Rate–quality scaling for plasma-grown diamond

In the model below, a drift layer grown at a fixed defect fraction may grow at a rate proportional to [H]², the square of the atomic hydrogen density at the surface. This page derives that law, finds the limits in each parameter, and works out a boron-doped drift layer at 0.1 percent methane. No measured material data enter, so every number is a result of the model.

1. Model and conventions

Carbon species attach to the growing surface, and each carries one carbon atom. The symbols are:

• q: adsorbates per area
• [H]: density of atomic hydrogen at the surface
• k: rate coefficient with which hydrogen turns an adsorbate into regular crystal
• r = k[H]: incorporation frequency of one adsorbate
• k_d: desorption frequency of one adsorbate
• k₂: coefficient of defect-forming encounters
• N_s: adsorption sites per area
• F: attachment flux onto an empty surface

Adsorbate positions are taken as uncorrelated, so the encounter rate follows q². The surface temperature is fixed, which fixes k, k_d and k₂. Carbon built into the film stays there.

Regular growth adds carbon at the rate per area

G = k[H] q = r q.

Defects form at the rate per area

D = k₂ q².

D counts events. Each event uses up two adsorbates and leaves both carbon atoms in the film as one pair defect. The defect fraction φ is the number of pair defects per regularly incorporated carbon atom:

φ = D/G = k₂ q/r.

Inserting q = G/r gives

φ = k₂ G/(k²[H]²), or G = φ k²[H]²/k₂.

At fixed φ, k and k₂, the permitted rate G scales as [H]². The flux F, the desorption frequency k_d and the site density N_s have dropped out. They decide which q is reached, while the relation between G and φ holds for any q.

2. Dimensional analysis

The dimensions are:

• G: 1/(length² time)
• r: 1/time
• k₂: length²/time

By the rate laws of section 1, φ depends only on G, r and k₂. Three quantities with two independent dimensions leave one group, k₂G/r². Dimensional analysis therefore gives φ = g(k₂G/r²) with a function g, which the same rate laws fix as the identity. Constant φ therefore means constant k₂G/r², and hence G ∝ [H]² at fixed k and k₂.

To find q we need the supply. Attachment requires an empty site, so the steady state obeys

F(1 − q/N_s) = (r + k_d) q + 2k₂q².

The factor 2 counts the two adsorbates lost per encounter. Write λ = r + k_d for the total linear loss frequency and θ = q/N_s for the coverage. Two groups then control the coverage:

f = F/(λN_s), the supply group
w = 2k₂N_s/λ, the pair-loss group

Dividing the balance by λN_s gives

f(1 − θ) = θ + wθ².

Its positive root is

θ = 2f / [1 + f + √((1 + f)² + 4wf)].

The third group, k_d/r, enters when θ is turned into a defect fraction:

φ = ½ w (1 + k_d/r) θ.

3. Methane supply: small and large F

Small F. To first order θ = f. Putting this into the blocking and pair terms of the balance gives

θ ≈ f [1 − (1 + w) f].

In the original quantities this reads

q ≈ (F/λ) [1 − F/(λN_s) − 2k₂F/λ²].

The first correction comes from blocked sites, the second from pair loss. Both G and φ are proportional to F at leading order, so more methane buys speed at the price of quality in equal proportion.

Large F. The surface fills up. Setting θ = 1 on the right-hand side of the balance gives

θ ≈ 1 − (1 + w)/f.

The rate tends to G = rN_s and the defect fraction to its ceiling φ = k₂N_s/r.

Crossovers. For w ≪ 1 the two leading forms, θ = f and θ = 1, meet at f = 1, that is at F = λN_s. For w ≫ 1 a third regime opens between them. There pair loss balances supply, wθ² = f, and

q ≈ √(F/(2k₂)).

This regime begins where it meets q = F/λ, at F = λ²/(2k₂). It ends where it meets q = N_s, at F = 2k₂N_s². The ratio of the two fluxes is w², so the window closes at w = 1.

4. Encounter coefficient and site density

Small k₂. With w = 0 the balance gives θ = f/(1 + f). Treating wθ² as a small loss then yields

θ ≈ f/(1 + f) − w f²/(1 + f)³.

The coverage is independent of k₂ at leading order, so φ ∝ k₂.

Large k₂ at fixed F. Now wθ² = f at leading order, and the linear terms give the correction:

θ ≈ √(f/w) − (1 + f)/(2w).

The leading defect fraction is φ ≈ √(k₂F/2)/r, which grows as the square root of k₂. The regular rate G ≈ r√(F/(2k₂)) falls.

Crossover. The leading forms meet at w = (1 + f)²/f. For f ≪ 1 this becomes 2k₂F = λ².

Site density. For large N_s at small (1 + w)f, the relative correction to q that depends on N_s is −F/(λN_s). For small N_s the surface is full and q tends to N_s. If pair loss is weak, the crossover lies at N_s = F/λ.

5. Hydrogen and desorption

Take f ≪ 1 and wf ≪ 1, so that q = F/λ. Then

G = F r/(r + k_d)
φ = k₂F/[r(r + k_d)]

Little hydrogen or fast desorption, r ≪ k_d:

G ≈ (F r/k_d)(1 − r/k_d)
φ ≈ (k₂F/(r k_d))(1 − r/k_d)

Much hydrogen or slow desorption, r ≫ k_d:

G ≈ F(1 − k_d/r)
φ ≈ (k₂F/r²)(1 − k_d/r)

The corrections follow from expanding 1/(r + k_d). The crossover is r = k_d, at the hydrogen density [H]* = k_d/k.

Keep two questions apart:

• At fixed flux, how does the defect fraction change with hydrogen? The logarithmic slope is d ln φ/d ln[H] = −1 − r/(r + k_d). It runs from −1 at low [H] to −2 at high [H].
• At fixed quality, how does the permitted rate change with hydrogen? The exponent is 2 on both sides of [H]*.

If the flux itself rises in proportion to [H] at fixed methane, the first slope becomes −r/(r + k_d). The second exponent stays 2, because F does not occur in G = φr²/k₂.

How much supply does the permitted rate need? Insert q = φr/k₂ into the balance:

F_req = (φr/k₂) [r(1 + 2φ) + k_d] / [1 − φr/(k₂N_s)].

For small φ and small coverage this is φr(r + k_d)/k₂. The required flux grows as [H] below [H]* and as [H]² above it.

The denominator vanishes at r = k₂N_s/φ. There the surface would have to be full. Beyond this point G is bounded by rN_s, so the attainable rate rises at most as [H], and the defect fraction stays below the allowed one.

6. From defect fraction to boron-doped drift layer

Let n be the number of atoms per volume of film. All carbon stays in the film, so the thickness grows at the speed

V = (G + 2D)/n = G(1 + 2φ)/n.

The volume density of pair defects is

N_d = D/V = φn/(1 + 2φ).

Assume that each pair defect removes one hole, and let the layer tolerate N_d = ηN_B, where N_B is the boron density. With u = ηN_B/n the allowed defect fraction is

φ_max = u/(1 − 2u).

The permitted speed is therefore

V_max = [r²/(k₂n)] u/(1 − 2u)² ≈ [r²/(k₂n)] u (1 + 4u) for u ≪ 1.

At leading order V_max = ηN_B k²[H]²/(k₂n²). A lighter doping lowers the permitted speed in proportion, because fewer defects can be tolerated. As u approaches ½, φ_max diverges: all carbon would then sit in pair defects.

Boron can also take part in encounters. Suppose that boron adsorbates, with density q_b, follow the same kinetics as carbon. The encounter rate becomes k₂(q + q_b)², whose mixed term is 2k₂q q_b. The boron share of the film is N_B/n = q_b/(q + q_b). The ratio of boron–carbon to carbon–carbon events is then

2q_b/q = 2N_B/(n − N_B).

It reaches 1 at N_B = n/3.

7. Numbers for 0.1 percent methane

Conditions and targets of the exercise:

• methane fraction: 0.1 percent
• pressure: 100 torr
• boron density N_B: 10¹⁶ cm⁻³
• tolerated ratio η = N_d/N_B: 0.1

Assumed parameters of the model:

• gas temperature at the surface: 1200 K
• share of methane present as methyl: 0.05
• attachment probability of methyl: 0.01
• [H]: 10¹⁵ cm⁻³
• k: 10⁻¹¹ cm³/s
• k_d: 2 × 10⁴ s⁻¹
• k₂: 10⁻¹⁶ cm²/s
• N_s: 1.5 × 10¹⁵ cm⁻²
• n: 1.8 × 10²³ cm⁻³

Flux. The gas is ideal with a Maxwell distribution of velocities. One quarter of density times mean speed strikes the surface. The mean speed is √(8k_BT/(πm)), with k_B the Boltzmann constant, T the gas temperature and m = 15 amu for methyl. Multiplying by the attachment probability gives F = 1.31 × 10¹⁶ cm⁻² s⁻¹. The methyl share is held fixed when methane or hydrogen is varied, so F is proportional to the methane fraction.

Position among the regimes. The groups are f = 2.91 × 10⁻⁴ and w = 1.00 × 10⁻⁵. Both are below 1, so the surface is sparsely covered and there is no window of dominant pair loss. The hydrogen crossover is [H]* = 2.00 × 10¹⁵ cm⁻³. The assumed [H] lies below it, and the slope of φ at fixed flux is −1.33.

Growth at 0.1 percent methane:

• adsorbate density q: 4.36 × 10¹¹ cm⁻²
• growth speed V: 0.872 µm per hour
• defect fraction φ: 4.36 × 10⁻⁹
• pair-defect density N_d: 7.85 × 10¹⁴ cm⁻³

Permitted growth. The target allows φ_max = 5.56 × 10⁻⁹, which is more than the value reached. The permitted speed is 1.11 µm per hour, and it requires 0.127 percent methane.

Changing hydrogen at the same φ_max:

• [H] = 5.00 × 10¹⁴ cm⁻³: 0.278 µm per hour, with 0.0531 percent methane
• [H] = 10¹⁵ cm⁻³: 1.11 µm per hour, with 0.127 percent methane
• [H] = 2.00 × 10¹⁵ cm⁻³: 4.44 µm per hour, with 0.340 percent methane

Each doubling of [H] multiplies the permitted speed by 4. The required methane rises by a smaller factor, because desorption takes a smaller share of the adsorbates at higher [H].

Crossover at capped methane. Suppose methane may be lowered but not raised above 0.1 percent. Quality limits the rate to φ_max r²/k₂, while supply limits it to Fr/(r + k_d). Both limits agree when φ_max r(r + k_d) = k₂F, which gives

r_c = ½ [−k_d + √(k_d² + 4k₂F/φ_max)].

The corresponding hydrogen density is 8.32 × 10¹⁴ cm⁻³. Below it, methane must be reduced and the permitted rate follows [H]². Above it, the full methane flow can be used, and the rate rises with the exponent k_d/(r + k_d), which is less than 1. The assumed [H] lies above this crossover, so the layer is limited by supply.

Which limit sets the growth speed at a given hydrogen density? The plot shows the speed permitted by φ_max and the speed supplied by 0.1 percent methane, both against [H], with N_B = 10¹⁶ cm⁻³, η = 0.1 and the other parameters fixed at the values listed above. The lower curve is the attainable speed: it follows the steep quality limit up to the crossover and the flatter supply limit beyond it.

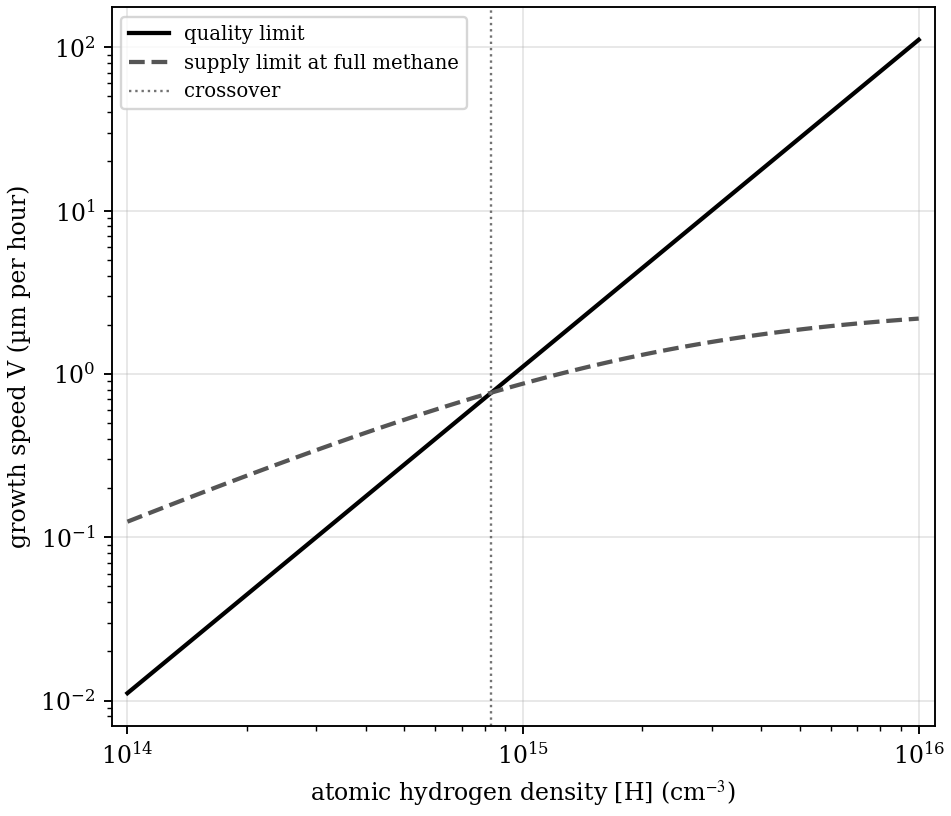

Distant crossovers:

• Site saturation at f = 1 would need a methane fraction of 3.44, where pure methane is 1. It cannot be reached at this pressure and methyl share.
• The [H]² law at φ_max meets the full surface at [H] = 2.70 × 10¹⁸ cm⁻³. This exceeds the total gas density of 8.05 × 10¹⁷ cm⁻³.
• The square-root regime in k₂ begins at k₂ = 3.44 × 10⁻⁸ cm²/s, above the assumed value.
• Boron–carbon events number 1.11 × 10⁻⁷ per carbon–carbon event, so in this model boron acts on the growth limit through the tolerated defect density ηN_B.

8. Which assumptions move the result

At leading order the permitted speed is V_max = ηN_B k²[H]²/(k₂n²). Doubling k raises it by a factor 4, and doubling k₂ halves it. The attachment probability, the methyl share and k_d leave it unchanged. They set the methane fraction that delivers this speed: at fixed φ_max, doubling the attachment probability halves the required methane.